# Solution key: silane flux below a showerhead with diffusion at the inlet

## Question

Polysilicon is deposited from silane at 20 Torr. The wafer lies at $z=0$ and the showerhead plate at $z=H$, with $z$ counted upwards. Find the silane flux $N$ into the wafer, in molecules per area and time, and the growth rate of the film.

**Premises**

- The state is steady and axisymmetric. Temperature, gas density and the diffusion coefficient $D$ are uniform.
- Silane is dilute, so its consumption does not alter the gas flow. It reacts at the wafer alone.
- The gas moves downwards at speed $v(z)$, with $v(0)=0$, $v(H)=V$ and $v>0$ for $0<z\le H$. Continuity then gives the outward radial speed $r\,v'(z)/2$, where a prime means $d/dz$.
- The silane concentration $c$ depends on $z$ alone. The wafer consumes silane at the rate $N=k\,c(0)$ per area.
- The plate supplies silane at the rate $V c_{\rm in}$ per area, where $c_{\rm in}$ is the concentration in the feed. This is the total flux through $z=H$, convection and diffusion together.

**Data**

| Quantity | Value | Status |
|---|---|---|
| Gas temperature $T$ | 950 K | given |
| Silane mole fraction in the feed | 0.01 | given |
| Gap $H$ | 3 cm | given |
| Inlet speed $V$ | 100 cm/s | given |
| Diffusion coefficient $D$ | 120 cm²/s | assumed |
| Surface rate constant $k$ | 40 cm/s | assumed |
| Silicon atoms per film volume $n_f$ | 5 × 10²² cm⁻³ | assumed |

The assumed speed profile is

$$v=V(3\xi^2-2\xi^3),\qquad \xi=z/H .$$

Its derivative vanishes at both plates, so the radial speed does too. Each silane molecule consumed leaves one silicon atom in the film. The numerical results below are those of this model.

## Common starting point [2 marks]

The downward silane flux is $vc+Dc'$: convection carries silane down, and diffusion carries it down where $c$ rises with height. The radial flow removes $v'c$ per volume and time. A steady balance therefore reads

$$(vc+Dc')'=v'c \quad\Longrightarrow\quad Dc''+vc'=0. \tag{1}$$

The boundary conditions are

$$Dc'(0)=k\,c(0)=N,\qquad Vc(H)+Dc'(H)=Vc_{\rm in}. \tag{2}$$

Define the dimensionless integral

$$E(z)=\int_0^z\frac{v(y)}{D}\,dy. \tag{3}$$

For the given profile, with $P=VH/D$,

$$E=P\left(\xi^3-\tfrac12\xi^4\right),\qquad E(H)=\tfrac12P .$$

Here $P$ is 2.50.

## Attempt — WRONG, with a wrong final answer

*The attempt starts correctly from (1) and (2), but its result must not be used. The subscript w marks its quantities.*

"Integrating (1) once gives

$$c_w'(z)=c_w'(0)\,e^{+E(z)}=\frac{N_w}{D}\,e^{+E(z)}. \tag{W1}$$

A second integration, with $c_w(0)=N_w/k$, gives

$$c_w(H)=\frac{N_w}{k}+\frac{N_w I_w}{D},\qquad I_w=\int_0^H e^{+E(z)}\,dz. \tag{W2}$$

The inlet condition then yields

$$N_w=\frac{c_{\rm in}}{\dfrac1k+\dfrac{I_w}{D}+\dfrac{e^{+E(H)}}{V}}. \tag{W3}$$

With the data, the flux is 2.05 × 10¹⁶ cm⁻² s⁻¹ and the growth rate is 4.10 nm/s."

**This final answer is wrong.**

## The symptom: silane goes missing [3 marks]

Integrate the balance $(vc+Dc')'=v'c$ from the wafer to the plate. Since $v(0)=0$, the boundary conditions turn it into

$$Vc_{\rm in}=N+\int_0^H v'c\,dz. \tag{4}$$

The feed equals the deposition plus the radial outflow, all per wafer area. Any correct solution must satisfy (4).

Test the attempt. Integration by parts, followed by (W1), gives its outflow:

$$\int_0^H v'c_w\,dz=Vc_w(H)-\int_0^H v\,c_w'\,dz
=Vc_w(H)-N_w\left(e^{E(H)}-1\right).$$

The last step uses $E'=v/D$, so that $\int_0^H (v/D)e^{E}dz=e^{E(H)}-1$. The attempt also obeys the inlet condition, $Vc_{\rm in}=Vc_w(H)+N_we^{E(H)}$. Subtracting deposition and outflow from the feed leaves

$$Vc_{\rm in}-N_w-\int_0^H v'c_w\,dz=2N_w\left(e^{E(H)}-1\right)>0. \tag{5}$$

For the data, the missing part is 50.2 % of the feed. The premises allow no reaction in the gas, so this silane has nowhere to go. Because the attempt satisfies both boundary conditions, the fault must lie in its solution of the gas equation.

## The faulty line [2 marks]

The faulty line is (W1). Substituting it into the left side of (1) gives

$$Dc_w''+vc_w'=2v\,c_w'(0)\,e^{E(z)},$$

which is positive throughout $0<z\le H$ instead of zero.

The factor $e^{+E}$ is the integrating factor of (1), not the solution for $c'$. Indeed,

$$\left(e^{E}c'\right)'=e^{E}\left(c''+\frac vD\,c'\right)=0 .$$

The product $e^{E}c'$ is therefore constant. Since $E(0)=0$, the constant is $c'(0)$, and the correct line is

$$c'(z)=c'(0)\,e^{-E(z)}. \tag{6}$$

The concentration gradient is steepest at the wafer and falls towards the plate. The attempt has this reversed.

## The mended derivation [5 marks]

**Step 1: surface.** From $N=k\,c(0)$,

$$c(0)=\frac Nk .$$

**Step 2: gas.** Condition (2) gives $c'(0)=N/D$. Integrating (6) over the gap gives

$$c(H)-c(0)=\frac{N I}{D},\qquad I=\int_0^H e^{-E(z)}\,dz .$$

**Step 3: inlet.** At the plate, (6) gives $Dc'(H)=Ne^{-E(H)}$. The inlet condition, divided by $V$, becomes

$$c_{\rm in}-c(H)=\frac{N e^{-E(H)}}{V}.$$

This drop is due to downward diffusion at the inlet. Silane diffuses down from the plate in addition to being carried by the flow, so a total supply of $Vc_{\rm in}$ requires $c(H)<c_{\rm in}$.

**Step 4: sum.** Adding the three concentration differences eliminates $c(0)$ and $c(H)$:

$$\boxed{N=\frac{c_{\rm in}}{\dfrac1k+\dfrac ID+\dfrac{e^{-E(H)}}{V}}} \tag{7}$$

The same flux $N$ multiplies each term, so the terms act as resistances in series, each with the unit of time per length.

**Check by the balance.** With (6), integration by parts gives the outflow

$$\int_0^H v'c\,dz=Vc(H)-N\left(1-e^{-E(H)}\right).$$

Adding $N$ gives $Vc(H)+Ne^{-E(H)}$, which equals $Vc_{\rm in}$ by Step 3. Equation (4) is satisfied, and no silane is missing.

## The numbers and the size of the error [4 marks]

The ideal-gas law, with total pressure $p$ and silane mole fraction $x$, gives

$$c_{\rm in}=\frac{x\,p}{k_{\rm B}T},$$

which is 2.03 × 10¹⁵ cm⁻³. For the assumed profile,

$$I=H\int_0^1 e^{-P(\xi^3-\xi^4/2)}\,d\xi ,$$

which is 2.20 cm. The faulty integral $I_w$ is 4.72 cm. The resistances compare as follows.

| Resistance | Correct, s/cm | Wrong attempt, s/cm |
|---|---|---|
| Surface, $1/k$ | 0.0250 | 0.0250 |
| Gas, $I/D$ or $I_w/D$ | 0.0183 | 0.0393 |
| Inlet, $e^{\mp E(H)}/V$ | 0.00287 | 0.0349 |
| Sum | 0.0462 | 0.0992 |

In the inlet row, the upper sign belongs to the correct result.

**Correct answer.** The flux is 4.40 × 10¹⁶ cm⁻² s⁻¹. The growth rate $N/n_f$ is 8.80 nm/s.

**Error.** The attempt's flux and growth rate are too low by 53.5 % of the correct values.

The sign of the error follows from the difference between the total resistances $R_w$ and $R$:

$$R_w-R=\frac2D\int_0^H\sinh E(z)\,dz+\frac{2\sinh E(H)}{V}>0. \tag{8}$$

Both terms are positive because $E>0$ above the wafer. Under the stated premises, the slip therefore lowers the calculated flux for every positive $k$. The inlet term supplies 60.4 % of the excess resistance here, and the gas term supplies the rest.

**A further test of the answer.** Double $V$ while keeping $c_{\rm in}$, $k$, $D$, $H$ and the shape of the speed profile. Then $E$ doubles at every height, so both $I$ and $e^{-E(H)}/V$ fall, and (7) requires a larger flux. The correct growth rate rises to 10.1 nm/s. The faulty formula instead gives a fall to 2.55 nm/s, so the wrong sign even reverses the predicted response to a faster feed.

Inlet speed $V$ is varied in the plot, which compares the growth rates from (7) and (W3) at fixed $c_{\rm in}$ = 2.03 × 10¹⁵ cm⁻³, $H$ = 3 cm, $D$ = 120 cm²/s and $k$ = 40 cm/s. The two curves nearly coincide for a slow feed and separate as $V$ grows. The correct rate keeps rising, whereas the faulty one passes through a maximum and then falls.

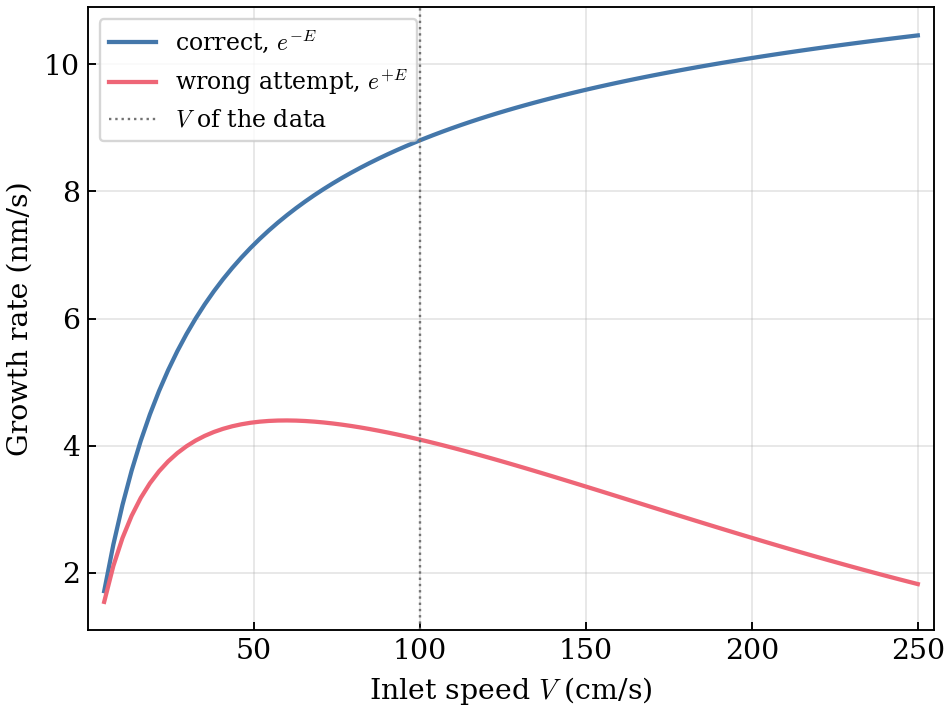

